# Well-depletion penalty in a single-polysilicon EEPROM cell

## The cell and the claim

One polysilicon floating gate covers two capacitors. The first has area $A_c$ and lies over an n-well, which serves as the control gate and is held at $V_{pp}>0$. The second has area $A_t$ and lies over a grounded tunnel plate. Both oxides have thickness $t$ and permittivity $\varepsilon_{ox}$. The well has permittivity $\varepsilon_{Si}$ and uniform donor density $N$. Let $a=A_t/A_c$, and let $q>0$ be the elementary charge.

The field $F>0$ in the tunnel oxide points from the floating gate to the grounded plate. It therefore pushes electrons from the plate towards the gate.

For a neutral floating gate, a well without an inversion layer and zero flat-band voltages, the claim is

$$V_{pp}=Ft(1+a)+\frac{(\varepsilon_{ox}aF)^2}{2q\varepsilon_{Si}N}.$$

The last term is the depletion penalty: the part of the supply voltage that drops inside the well.

**Predict.** Does the well surface gain or lose electrons when $V_{pp}$ is applied?

It loses them. The well is positive relative to the floating gate, so the field in the control oxide points from the well to the gate. Positive charge must face the gate, and without holes the well can supply it through donors stripped of their electrons.

## Route 1: charge balance and Poisson's equation

### Step 1: relate the two oxide fields

Let $F_c$ be the magnitude of the field in the control oxide. By Gauss's law, the gate face over the tunnel oxide carries the charge $+\varepsilon_{ox}FA_t$, because the field leaves it. The face over the control oxide carries $-\varepsilon_{ox}F_cA_c$, because the field enters it.

**Predict.** The gate is neutral. Which of the two fields is smaller if $a<1$?

The two charges cancel:

$$\varepsilon_{ox}FA_t-\varepsilon_{ox}F_cA_c=0\quad\Rightarrow\quad F_c=aF.$$

The control field is smaller by the factor $a$.

### Step 2: find the depletion width

Let $x$ be the depth in the well, with $x=0$ at the oxide. Take the well to be fully depleted for $0<x<W$ and neutral beyond. The donor charge per area balances the displacement in the control oxide:

$$qNW=\varepsilon_{ox}aF\quad\Rightarrow\quad W=\frac{\varepsilon_{ox}aF}{qN}.$$

### Step 3: find the voltage across the depleted layer

In the layer the potential $\phi$ obeys

$$\frac{d^2\phi}{dx^2}=-\frac{qN}{\varepsilon_{Si}},\qquad \phi(W)=V_{pp},\qquad \phi'(W)=0.$$

Two integrations give

$$\phi(x)=V_{pp}-\frac{qN}{2\varepsilon_{Si}}(W-x)^2.$$

The drop between the neutral well and its surface is therefore

$$\psi=V_{pp}-\phi(0)=\frac{qNW^2}{2\varepsilon_{Si}}=\frac{(\varepsilon_{ox}aF)^2}{2q\varepsilon_{Si}N}.$$

### Step 4: add the drops

**Predict.** Going from ground to the neutral well, which three voltages do you add?

They are the tunnel-oxide drop $Ft$, the control-oxide drop $aFt$ and the well drop $\psi$. All three raise the potential along this path, so

$$V_{pp}=Ft+aFt+\psi,$$

which is the claim.

## Route 2: minimum energy and the work of the supply

This route solves no equation for the potential and does not presuppose a depleted layer. It finds the stored energy as a function of the transferred charge, then differentiates.

### Step 1: transfer a charge

Let the supply move a charge $Q>0$ from the grounded plate to the well. The plate then holds $-Q$, the well $+Q$ and the floating gate zero net charge. By Gauss's law the displacement is $Q/A_t$ in the tunnel oxide and $Q/A_c$ in the control oxide. With the energy density $D^2/(2\varepsilon)$, the two oxides store

$$U_{ox}=\frac{Q^2t}{2\varepsilon_{ox}A_t}+\frac{Q^2t}{2\varepsilon_{ox}A_c}.$$

### Step 2: let the well choose its charge profile

Write $\sigma=Q/A_c$, and let $D(x)$ be the displacement in the well, counted positive towards the oxide. At the surface $D(0)=\sigma$. The charge density $\rho$ cannot exceed $qN$, since there are no holes and electrons lower it. Gauss's law then gives

$$D(x)=\sigma-\int_0^x\rho\,dx'\ \ge\ \sigma-qNx.$$

**Predict.** Which profile has the least field energy for a fixed $Q$?

Up to the depth $W=\sigma/(qN)$ the right-hand side is positive, so $D^2\ge(\sigma-qNx)^2$. Beyond that depth, $D^2\ge0$. Both bounds are reached together when every electron has left the region $0<x<W$ and the rest of the well is neutral. The depleted layer thus follows from the minimum of the field energy.

A comparison shows the cost of another profile. Remove a fraction $s<1$ of the electrons from a layer of thickness $W/s$. The removed charge is unchanged, but the field energy in the well is $1/s$ times the minimum.

### Step 3: evaluate the minimum

$$U_w=A_c\int_0^W\frac{(\sigma-qNx)^2}{2\varepsilon_{Si}}\,dx=\frac{A_c\sigma^3}{6q\varepsilon_{Si}N}=\frac{Q^3}{6q\varepsilon_{Si}NA_c^2}.$$

### Step 4: equate work and stored energy

**Predict.** The oxide energy grows as $Q^2$ and the well energy as $Q^3$. How do their contributions to the voltage grow?

In a reversible transfer, the work $V_{pp}\,dQ$ equals the rise $dU$ of $U=U_{ox}+U_w$. Hence

$$V_{pp}=\frac{dU}{dQ}=\frac{Qt}{\varepsilon_{ox}A_t}+\frac{Qt}{\varepsilon_{ox}A_c}+\frac{Q^2}{2q\varepsilon_{Si}NA_c^2}.$$

The oxide part is linear in $Q$ and the well part quadratic. Now set $Q=\varepsilon_{ox}FA_t$. The three terms become $Ft$, $aFt$ and $(\varepsilon_{ox}aF)^2/(2q\varepsilon_{Si}N)$, and the claim follows again.

## What each route assumes

**Both routes** use these premises:

- The fields are one-dimensional under each capacitor, and the floating gate has no other capacitance.
- The floating gate is an equipotential with zero net charge. The grounded plate is an equipotential up to its oxide.
- The oxides contain no charge, and the flat-band voltages are zero.
- The donors are uniform and fully ionised, no holes collect at the well surface, and the well is deeper than $W$.
- The junction between well and substrate is a separate parallel path, whose depletion layer does not meet the one under the gate.

**Route 1** also assumes the shape of the charge profile: full depletion up to $W$ and neutrality beyond. It treats a single static state.

**Route 2** also assumes that the electrons settle at the minimum of the field energy, with their thermal and kinetic energies left out. It needs a small reversible transfer $dQ$ about the state with charge $Q$, during which no charge tunnels and no holes form. In return, it derives the profile that Route 1 assumes.

## Work through a cell

Consider a model cell for 180 nm CMOS with $t=$ 7 nm, $a=$ 0.1 and $N=$ 10¹⁷ $\mathrm{cm^{-3}}$. Assumed parameters are the relative permittivities 3.9 for the oxide and 11.7 for the well, a target field $F=$ 10⁷ V/cm and a well depth of 1 µm.

**Predict.** The control oxide drops a fraction $a$ of the tunnel-oxide voltage. Does the depleted well drop less than the control oxide, or more?

| Quantity | Value |
|---|---|
| Tunnel-oxide drop $Ft$ | 7 V |
| Control-oxide drop $aFt$ | 0.700 V |
| Depletion penalty $\psi$ | 3.59 V |
| Required supply $V_{pp}$ | 11.3 V |
| Depletion width $W$ | 216 nm |

In this model the well drops more than the control oxide. The width $W$ is smaller than the assumed well depth, as the derivations require.

**Predict.** Suppose the supply is set to the oxide terms alone, $V_0=Ft(1+a)$. Will the tunnel field reach its target?

Write $c=t(1+a)$ and $b=(\varepsilon_{ox}a)^2/(2q\varepsilon_{Si}N)$. The field $F'$ that results obeys $bF'^2+cF'=V_0$, whose positive root is

$$F'=\frac{2V_0}{c+\sqrt{c^2+4bV_0}}.$$

For $V_0=$ 7.70 V this gives $F'=$ 7.43 × 10⁶ V/cm, or 74.3 percent of the target.

**Predict.** Keep $F$, $t$ and $N$, but double $a$. What happens to the penalty?

It is proportional to $a^2$, so it grows fourfold, to 14.4 V. The control-oxide drop is proportional to $a$ and merely doubles. Doubling $N$ at the original $a$ instead halves the penalty, to 1.80 V, and leaves both oxide drops unchanged.

How much extra supply voltage does the depleted well demand as the area ratio grows? The plot shows $V_{pp}$ against $a$ for the original and the doubled $N$, together with the oxide terms alone, at fixed $F=$ 10⁷ V/cm, $t=$ 7 nm and the permittivities of the model cell. The gap above the oxide line is the penalty $\psi$: it widens as $a^2$, and at each $a$ the doubled $N$ halves it.

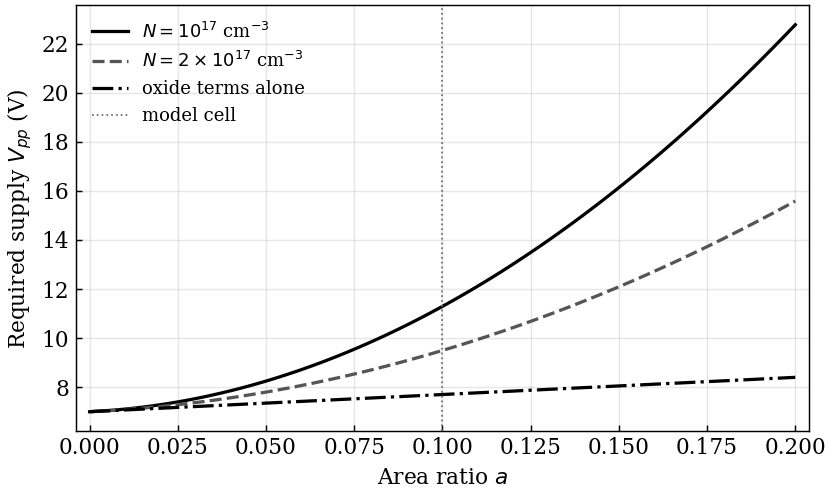

